# Leading screening of the Lamb shift in $1s^2$ ions

## 1. Premises and conventions

Hartree atomic units are used: $\hbar=m=e=4\pi\varepsilon_0=1$ and $c=1/\alpha$, with energies in units of $E_h$. Two electrons are bound to a point nucleus of infinite mass and charge $Z$, and $a=Z\alpha$. The premises are the following.

**(P1)** Without radiative corrections the ion is in the $1s^2\,{}^1S_0$ ground state of

$$H=\tfrac12\left(\mathbf p_1^2+\mathbf p_2^2\right)+V,\qquad V=-\frac Z{r_1}-\frac Z{r_2}+\frac1{r_{12}} .$$

Its spatial wave function $\Psi$ is real and symmetric in the two electrons.

**(P2)** The repulsion $1/r_{12}$ is treated to first order, which is first order in $1/Z$. The part of a radiative shift that is of first order in the repulsion is called its *screening term*.

**(P3)** Vacuum polarisation is described by the Uehling potential, taken to first order. It adds to the Coulomb energy of two point charges $q,q'$ the term

$$U(r)=\frac{qq'}{r}\,\frac{2\alpha}{3\pi}\int_1^\infty w(t)\,e^{-2tr/\alpha}\,dt,\qquad w(t)=\left(1+\frac1{2t^2}\right)\frac{\sqrt{t^2-1}}{t^2}. \tag{1}$$

**(P4)** The self-energy is the shift due to a photon emitted and reabsorbed by the same electron. A photon that passes from one electron to the other belongs to their interaction and is not counted here. The logarithmic part of the self-energy is given by Bethe's mass-renormalised dipole formula, with the photon energy cut off at $mc^2=\alpha^{-2}$:

$$E_{\rm SE}=\frac{2\alpha^3}{3\pi}\sum_{i=1}^2\sum_{n\ne0}\left|\langle n|\mathbf p_i|0\rangle\right|^2(E_n-E_0)\ln\frac{\alpha^{-2}}{E_n-E_0}. \tag{2}$$

Here $|0\rangle$ is the ground state, and $n$ runs over the spatial eigenstates of $H$ of both exchange symmetries, continuum included.

**(P5)** Sections 2 to 6 keep the leading order for $a\ll1$. Section 7 replaces (P1) and (P5) by a Dirac model that keeps all orders in $a$.

The plan is to find the contact densities $\langle\delta^3(\mathbf r_1)\rangle$ and $\langle\delta^3(\mathbf r_{12})\rangle$, and then to express the screening terms through them.

## 2. Reduction to a one-electron equation

With $\mathbf x_i=Z\mathbf r_i$ the Hamiltonian becomes

$$H=Z^2\left(h_1+h_2+\frac1Z\,\frac1{x_{12}}\right),\qquad h=-\tfrac12\nabla^2-\frac1x .$$

The ground state of $h$ is $\phi=\pi^{-1/2}e^{-x}$, with eigenvalue $-\tfrac12$. Expand the wave function, normalised in the scaled coordinates, and the energy:

$$\Psi=\Psi_0+\frac{\Psi_1}Z+\dots,\qquad E_0=Z^2\left(-1+\frac{e_1}Z+\dots\right),\qquad \Psi_0=\phi(x_1)\phi(x_2).$$

Normalisation to first order requires $\langle\Psi_0|\Psi_1\rangle=0$. The terms of order $1/Z$ in the Schrödinger equation give

$$(h_1+h_2+1)\Psi_1=\left(e_1-\frac1{x_{12}}\right)\Psi_0 . \tag{3}$$

The probability density of one electron is

$$n(\mathbf x_1)=\int\Psi^2\,d^3x_2=\phi^2+\frac2Z\,\phi\chi+O(Z^{-2}),\qquad \chi(\mathbf x_1)=\int\phi(x_2)\,\Psi_1\,d^3x_2 . \tag{4}$$

It therefore suffices to know the projection $\chi$ of $\Psi_1$. Multiply (3) by $\phi(x_2)$ and integrate over $\mathbf x_2$. The operator $h_2+\tfrac12$ is Hermitian and annihilates $\phi(x_2)$, so it drops out:

$$\left(h+\tfrac12\right)\chi=(e_1-B)\,\phi,\qquad B(x_1)=\int\frac{\phi^2(x_2)}{x_{12}}\,d^3x_2,\qquad \langle\phi|\chi\rangle=0 . \tag{5}$$

The last condition is $\langle\Psi_0|\Psi_1\rangle=0$ rewritten.

Introduce the radial density and the probability of finding the electron beyond $x$:

$$\rho(x)=4\pi x^2\phi^2=4x^2e^{-2x},\qquad Q(x)=\int_x^\infty\rho\,ds=e^{-2x}\left(1+2x+2x^2\right).$$

The angular average of $1/x_{12}$ is $1/\max(x_1,x_2)$. Hence

$$B(x)=\frac{1-Q(x)}{x}+\int_x^\infty\frac{\rho(s)}s\,ds=\frac1x-e^{-2x}\left(1+\frac1x\right). \tag{6}$$

Projecting (5) on $\phi$ makes its left side vanish and fixes the first-order energy:

$$e_1=\int_0^\infty\rho B\,dx=\int_0^\infty\left[4xe^{-2x}-4(x+x^2)e^{-4x}\right]dx=1-\frac38=\frac58 .$$

## 3. The Dalgarno–Lewis solution

The source in (5) is spherically symmetric, and the solution orthogonal to $\phi$ is unique, so $\chi$ is spherically symmetric too. Following Dalgarno and Lewis, put $\chi=f(x)\,\phi$. Because $(h+\tfrac12)\phi=0$,

$$\left(h+\tfrac12\right)(f\phi)=-\tfrac12\phi\,\nabla^2f-\nabla\phi\cdot\nabla f=-\frac{\phi}{2\rho}\,(\rho f')' .$$

Equation (5) becomes

$$(\rho f')'=2\rho\,(B-e_1). \tag{7}$$

For any radial function $Y$ define

$$\bar Y=\int_0^\infty\rho\,Y\,dx,\qquad K_Y(x)=\int_0^x\rho\,(Y-\bar Y)\,ds . \tag{8}$$

By construction $K_Y$ vanishes at $x=0$ and at infinity, and $\bar B=e_1$. One integration of (7) gives $\rho f'=2K_B+\text{const}$. A nonzero constant would make $f$ behave as $1/x$ at the origin, and the Laplacian of $1/x$ is a delta function that is absent from (5). The constant is therefore zero, and $f'=2K_B/\rho$.

The integrals needed for $K_B$ are

$$\int_0^x4se^{-2s}ds=1-e^{-2x}(1+2x),$$

$$\int_0^x4(s+s^2)e^{-4s}ds=\frac38-e^{-4x}\left(x^2+\frac32x+\frac38\right),$$

and $\int_0^x\rho\,ds=1-Q$. Subtract from the first integral the second and $\tfrac58$ of the third. The constants cancel, leaving

$$K_B=e^{-2x}\left(\frac54x^2-\frac34x-\frac38\right)+e^{-4x}\left(x^2+\frac32x+\frac38\right).$$

Division by $\rho/2=2x^2e^{-2x}$ gives

$$f'(x)=\frac58-\frac3{8x}-\frac3{16x^2}+e^{-2x}\left(\frac12+\frac3{4x}+\frac3{16x^2}\right). \tag{9}$$

On expanding the exponential, the terms in $x^{-2}$, $x^{-1}$ and $x^0$ cancel, so $f$ is finite at the origin. At large $x$ the slope tends to $\tfrac58$, so $f\phi$ is square integrable.

## 4. The contact densities

The remaining constant $f(0)$ follows from $\langle\phi|\chi\rangle=\int_0^\infty\rho f\,dx=0$. Since $\rho=-Q'$ and $Q(0)=1$, integration by parts gives

$$f(0)=-\int_0^\infty Q\,f'\,dx . \tag{10}$$

Multiply (9) by $Q$ and separate the negative powers of $x$. Then $Qf'=R+S$, with

$$R=e^{-2x}\left(\frac54x^2+\frac12x-\frac12\right)+e^{-4x}\left(x^2+\frac52x+\frac{19}8\right),$$

$$S=\frac3{16}\,\frac{e^{-4x}-e^{-2x}}{x^2}+\frac1x\left(\frac98e^{-4x}-\frac34e^{-2x}\right).$$

The formula $\int_0^\infty x^ke^{-bx}dx=k!/b^{k+1}$ gives

$$\int_0^\infty R\,dx=\left(\frac5{16}+\frac18-\frac14\right)+\left(\frac1{32}+\frac5{32}+\frac{19}{32}\right)=\frac{31}{32}.$$

The separate terms of $S$ diverge at the origin and have to be integrated together. Let $g=(e^{-2x}-e^{-4x})/x$. Its derivative is

$$g'=\frac{e^{-4x}-e^{-2x}}{x^2}+\frac{4e^{-4x}-2e^{-2x}}x ,$$

so that $S=\tfrac3{16}g'-\tfrac38g$. Now $g(0)=2$ and $g(\infty)=0$, and Frullani's integral gives $\int_0^\infty g\,dx=\ln2$. Therefore

$$\int_0^\infty S\,dx=-\frac38-\frac38\ln2,\qquad f(0)=-\frac{19}{32}+\frac38\ln2 .$$

By (4), $n(0)=\pi^{-1}\left[1+2f(0)/Z+\dots\right]$. Returning to unscaled coordinates multiplies a density by $Z^3$. The density of either electron at the nucleus is thus

$$\boxed{\;\langle\delta^3(\mathbf r_1)\rangle=\frac{Z^3}{\pi}\left[1-\frac CZ+O(Z^{-2})\right],\qquad C=-2f(0)=\frac{19}{16}-\frac34\ln2\;} \tag{11}$$

Numerically $C$ = 0.6676. Since $C$ is positive, the repulsion lowers the density at the nucleus.

The relative change of the one-electron density, multiplied by $Z$, is $2f(x)$ to first order and is the same for every $Z$; it is plotted against $x=Zr$, with $f$ obtained by integrating (9) from the value (10). The curve starts at its minimum $-C$ at the nucleus, rises steadily and changes sign. The repulsion thus moves probability from the inner part of the orbital to the outer part, and the fractional loss is greatest at the nucleus itself.

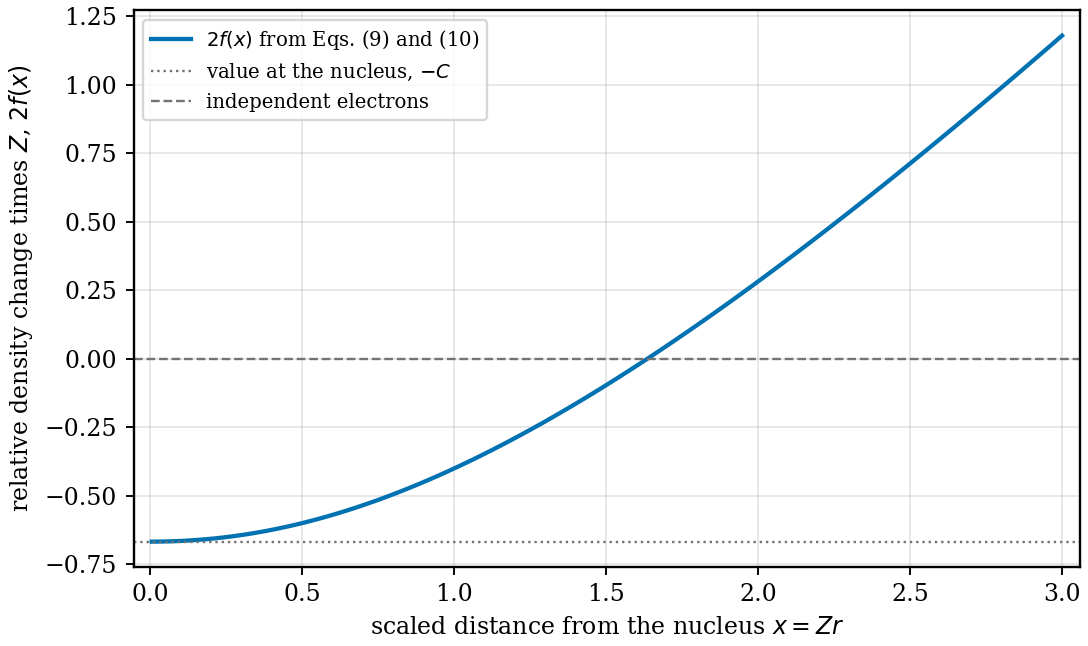

The second contact density enters below through operators that already contain one power of the repulsion. By (P2) it is needed in zeroth order:

$$\langle\delta^3(\mathbf r_{12})\rangle=Z^3\int\phi^4\,d^3x=\frac{4Z^3}{\pi}\int_0^\infty x^2e^{-4x}dx=\frac{Z^3}{8\pi}. \tag{12}$$

## 5. Screening of the Uehling shift

The potential (1) has a range of order $\alpha$, while the wave function varies over distances of order $1/Z$. The ratio of these lengths is $a$. At leading order in $a$, the potential may therefore be replaced by its volume integral times a delta function.

The spatial integral is

$$\int\frac{e^{-2tr/\alpha}}r\,d^3r=\frac{\pi\alpha^2}{t^2}.$$

With $\tau=1/t$ the remaining integral is

$$\int_1^\infty\frac{w(t)}{t^2}\,dt=\int_0^1\left(\tau+\frac{\tau^3}2\right)\sqrt{1-\tau^2}\,d\tau=\frac13+\frac1{15}=\frac25 .$$

Together they give

$$U(r)\;\to\;\frac4{15}\,\alpha^3\,qq'\,\delta^3(\mathbf r).$$

Each of the two electron–nucleus pairs has $qq'=-Z$, and the electron pair has $qq'=+1$. By the symmetry of $\Psi$ both electrons have the same density at the nucleus, so

$$E_{\rm U}=\frac4{15}\alpha^3\left[-2Z\langle\delta^3(\mathbf r_1)\rangle+\langle\delta^3(\mathbf r_{12})\rangle\right].$$

Inserting (11) and (12) yields three terms:

$$E_{\rm U}^{(0)}=-\frac{8\,\alpha^3Z^4}{15\pi},\qquad \Delta E_{\rm U}^{N}=\frac{8C\,\alpha^3Z^3}{15\pi},\qquad \Delta E_{\rm U}^{ee}=\frac{\alpha^3Z^3}{30\pi}. \tag{13}$$

The first is the shift of two independent electrons. The second is the screening of the nuclear Uehling potential, and the third is the Uehling correction to the repulsion itself. The last two are of the same order in $\alpha$ and $Z$. Since $\tfrac8{15}C=\tfrac{19}{30}-\tfrac25\ln2$, their sum is

$$\boxed{\;\Delta E_{\rm U}=\frac{\alpha^3Z^3}{\pi}\left(\frac23-\frac25\ln2\right)\;} \tag{14}$$

## 6. Screening of the self-energy logarithm

By the scaling of Section 2, $E_n-E_0=Z^2\omega_n$, where $\omega_n$ depends on $1/Z$ and not on $\alpha$. The logarithm in (2) splits as

$$\ln\frac{\alpha^{-2}}{E_n-E_0}=L-\ln\omega_n,\qquad L=\ln\frac1{(Z\alpha)^2}.$$

The part with $\ln\omega_n$ is $\alpha^3Z^4$ times a function of $1/Z$. Its screening term is of order $\alpha^3Z^3$ and contains no $L$. A change of the cutoff by a constant factor adds a constant to $L$, and so leaves the coefficient of $L$ unchanged.

In the part proportional to $L$ the sum over states follows from completeness. With $[H,\mathbf p_i]=i\nabla_iV$, and a scalar product understood in the double commutator,

$$\sum_n\left|\langle n|\mathbf p_i|0\rangle\right|^2(E_n-E_0)=\tfrac12\left\langle[\mathbf p_i,[H,\mathbf p_i]]\right\rangle=\tfrac12\left\langle\nabla_i^2V\right\rangle .$$

Poisson's equation $\nabla^2(1/r)=-4\pi\delta^3(\mathbf r)$ gives

$$\nabla_i^2V=4\pi\left[Z\delta^3(\mathbf r_i)-\delta^3(\mathbf r_{12})\right].$$

The two electrons contribute equally, so the logarithmic part of (2) is

$$E_{\rm SE}^{\log}=\frac83\,\alpha^3L\left[Z\langle\delta^3(\mathbf r_1)\rangle-\langle\delta^3(\mathbf r_{12})\rangle\right]=\frac{8\,\alpha^3Z^4}{3\pi}\,L\left[1-\frac{C+\tfrac18}{Z}+\dots\right]. \tag{15}$$

Since $\tfrac83\left(C+\tfrac18\right)=\tfrac72-2\ln2$, the screening term is

$$\boxed{\;\Delta E_{\rm SE}=-\frac{\alpha^3Z^3}{\pi}\left[\left(\frac72-2\ln2\right)\ln\frac1{(Z\alpha)^2}+O(1)\right]\;} \tag{16}$$

Under (P1) to (P5), the two contact densities thus fix the leading Uehling screening (14) and the coefficient of the logarithm in (16). Each of these screening terms has the sign opposite to that of the corresponding independent-electron shift. The $O(1)$ term of (16) involves the excitation spectrum and is not determined by the contact densities.

## 7. The nuclear Uehling screening to all orders in $Z\alpha$

The comparison model has these premises. The electrons occupy the two $1s_{1/2}$ Dirac orbitals of the point nucleus, with $a<1$. The nuclear Uehling potential (1) acts to first order and is not replaced by a delta function. The electrons interact to first order through the instantaneous repulsion $1/r_{12}$, with no magnetic interaction.

**Unperturbed orbital.** Lengths are scaled as before and energies are in units of $Z^2$. Let $\varepsilon$ be the orbital energy without the rest energy, and put $T=\varepsilon+1/x$. The radial Dirac equations for an $s_{1/2}$ state are

$$G'-\frac Gx=a\left(T+\frac2{a^2}\right)F,\qquad F'+\frac Fx=-aT\,G .$$

Substitution confirms the ground state

$$G_0\propto x^\gamma e^{-x},\qquad F_0=-\lambda G_0,\qquad \gamma=\sqrt{1-a^2},\qquad \lambda=\frac a{1+\gamma},\qquad \varepsilon=\frac{\gamma-1}{a^2}.$$

With $\nu=2\gamma$ the normalised radial density is

$$\rho=G_0^2+F_0^2=\frac{2\,(2x)^\nu e^{-2x}}{\Gamma(\nu+1)} .$$

In this section $B$ and the quantities (8) are formed with this density.

**Response to a potential.** Add a weak potential $A(x)$. The energy changes by $\bar A$, so $T$ changes by $-b$, where $b=A-\bar A$. Put $G=G_0(1+u)$, $F=F_0(1+v)$ and $d=v-u$. To first order the radial equations give

$$u'=-\lambda a\left[\left(T+\frac2{a^2}\right)d-b\right],\qquad v'=-\frac a\lambda\,(Td+b). \tag{17}$$

The unperturbed equations give $(G_0F_0)'=a(T+2/a^2)F_0^2-aTG_0^2$. Combining this with (17) yields $(G_0F_0\,d)'=a\rho b$. Since $\lambda/(1+\lambda^2)=a/2$, we have $G_0F_0=-a\rho/2$, and the regular solution is $d=-2K_A/\rho$.

The density changes by $2\rho f_A$, where $f_A=(u+\lambda^2v)/(1+\lambda^2)$. In this combination the terms in $b$ of (17) cancel:

$$f_A'=-(a^2T+1)\,d=2\left(\gamma+\frac{a^2}x\right)\frac{K_A}\rho . \tag{18}$$

For $a\to0$ this has the form $f'=2K_B/\rho$ found in Section 3.

**Screening energy.** The two $1s_{1/2}$ orbitals have the same spherical charge density. Their overlap density vanishes, so there is no exchange term, and the repulsion energy is

$$Z\iint\frac{\rho(x_1)\,\rho(x_2)}{\max(x_1,x_2)}\,dx_1\,dx_2=Z\bar B .$$

Changing both densities by $2\rho f_A$ changes this energy by $4Z\int\rho Bf_A\,dx$. Normalisation requires $\int\rho f_A\,dx=0$, so $\rho B$ may be replaced by $\rho(B-\bar B)=K_B'$. Integration by parts with (18) then gives

$$\Delta E_{\rm U}^{N,\rm all}=-8Z\int_0^\infty\left(\gamma+\frac{a^2}x\right)\frac{K_A\,K_B}{\rho}\,dx . \tag{19}$$

**The functions in the integrand.** Let $P(s,y)=\Gamma(s)^{-1}\int_0^y\xi^{s-1}e^{-\xi}d\xi$, and abbreviate

$$P_0=P(\nu,2x),\qquad P_1=P(\nu+1,2x),\qquad P_2=P(2\nu,4x),\qquad D=\frac{\Gamma(2\nu)}{4^\nu\,\Gamma(\nu)\,\Gamma(\nu+1)} .$$

These functions obey $P_1'=\rho$, $P_0'=\gamma\rho/x$, $2DP_2'=\gamma\rho^2/x$ and $P_0-P_1=\rho/2$. It follows that

$$B=\frac{P_1}x+\frac{1-P_0}\gamma,\qquad \bar B=\frac{1-2D}\gamma,\qquad K_B=\frac1\gamma\left[\frac{\rho P_0}2+2D\,(P_1-P_2)\right].$$

Indeed, this $K_B$ has the derivative $\rho(B-\bar B)$ and vanishes at both ends of the range.

In scaled units the nuclear Uehling potential is

$$A=-\frac{2\alpha}{3\pi x}\int_1^\infty w(t)\,e^{-2tx/a}\,dt .$$

With $z=a/(a+t)$, integration over $x$ under the $t$ integral gives

$$\bar A=-\frac{2\alpha}{3\pi\gamma}\int_1^\infty w\,z^\nu\,dt,\qquad K_A=-\frac{2\alpha}{3\pi\gamma}\int_1^\infty w\,z^\nu\left[P\!\left(\nu,\frac{2x}z\right)-P_1\right]dt . \tag{20}$$

The shift of two independent electrons in this model is $2Z^2\bar A$.

**Limit of small $a$.** As $a\to0$ we have $\gamma\to1$, $z\simeq a/t$, and $P(\nu,2x/z)\to1$ at fixed $x>0$. Hence $\bar A\simeq-4\alpha a^2/(15\pi)$ and $K_A\simeq\bar AQ$. By (10) and (11), expression (19) tends to

$$-4Z\bar A\int_0^\infty Qf'\,dx=-2CZ\bar A=\frac{8C\,\alpha^3Z^3}{15\pi},$$

which is $\Delta E_{\rm U}^N$ of (13).

## 8. Numerical illustration: Ge$^{30+}$

For $Z$ = 32 the parameters are $Z\alpha$ = 0.2335, $\gamma$ = 0.9724 and $L$ = 2.909. The energy scale of the screening terms is $\alpha^3Z^3E_h$ = 0.3465 eV.

By (11) the repulsion lowers the density at the nucleus by the fraction $C/Z$ = 2.09 %, to $\langle\delta^3(\mathbf r_1)\rangle$ = 1.021 × 10⁴ atomic units. Equation (12) gives $\langle\delta^3(\mathbf r_{12})\rangle$ = 1304 atomic units. The energy shifts of the two-electron ion are:

| Contribution | Equations | Independent electrons (eV) | Screening term (eV) |
|---|---|---|---|
| Self-energy, term proportional to $L$ | (15), (16) | 27.4 | −0.678 |
| Nuclear Uehling, leading order | (13) | −1.88 | 0.0393 |
| Electron–electron Uehling, leading order | (13) | none | 0.00368 |
| Total Uehling, leading order | (13), (14) | −1.88 | 0.0429 |
| Nuclear Uehling, all orders in $Z\alpha$, model of Section 7 | (19), (20) | −1.69 | 0.0362 |

In the all-order model, screening removes 2.14 % of the nuclear Uehling shift, compared with 2.09 % at leading order. The leading-order nuclear screening term, 0.0393 eV, exceeds the all-order value of that model, 0.0362 eV, by 8.6 %.